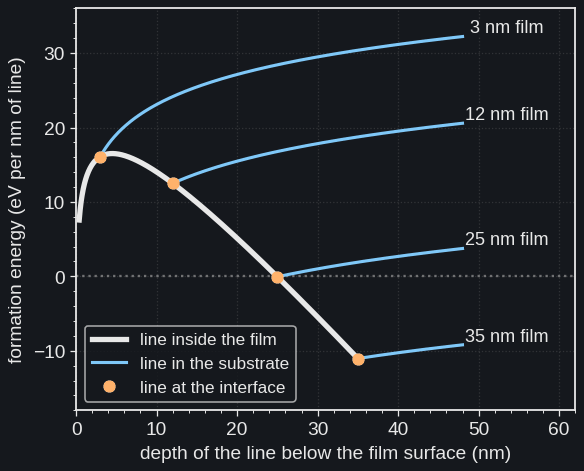

**Exercise.** A compressed semiconductor film with 0.5 % misfit lies on a thick substrate with the same elastic constants. One long, straight 60° dislocation rests at the interface, beneath 35 nm of film. The film is now thinned slowly from the top. The figure gives the line's energy relative to a film without it, from isotropic elasticity with an assumed core energy.

Assume that the line moves only as a whole, stays straight, and has neither thermal help nor lattice friction. The surface attracts it with a force $P/d$ per unit length at depth $d$. Inside the film, the misfit stress pushes it down with a constant force $F$; in the substrate this push is absent.

1. At what remaining thickness does the film become better off without the line?
2. At what thickness does the line leave the interface, and which way does it go?
3. Find $F$ from the right-hand ends of two blue curves, then find $P$. What net force meets the line if it tries to rise from the interface at the thickness found in part 1?

**Solution.**

**1.** The line stays at the interface while the surface comes closer, so its state follows the orange dots leftwards along the white curve. It passes zero energy at 25 nm. Below that thickness, removing the line would lower the energy.

**2.** Leaving depends on the slopes beside the dot. In the 12 nm film, energy rises in both directions: up the white curve towards the surface, and up the blue curve into the substrate. The line is trapped, although its energy is positive.

The trap opens when the dot reaches the top of the white curve, at about 4.5 nm. With any further thinning, the white curve falls all the way towards the surface, and the line goes up and out. The dot of the 3 nm film already lies on this side.

**3.** At equal depth, the 25 and 35 nm curves contain the same line energy. They differ only in the misfit work done across 10 nm of film. Their right-hand ends lie near 4 and −9 eV/nm, so

$$F\approx\frac{4-(-9)}{10}=1.3\ \text{eV/nm}^2 .$$

At the white maximum the two forces balance, $P/d=F$, giving

$$P\approx1.3\times4.5\approx5.9\ \text{eV/nm}.$$

At 25 nm, the net downward force just inside the film is

$$1.3-\frac{5.9}{25}\approx1.1\ \text{eV/nm}^2 .$$

The line is held firmly at the very thickness where its energy advantage vanishes.

A line that ends in a threading arm, a segment rising through the film to the surface, has another exit. The arm can run back along the interface, erasing the line as it goes. The force on the arm is set by the *height* of the orange dot, not by the slope beside it, so this retreat is favoured as soon as the dot rises above zero.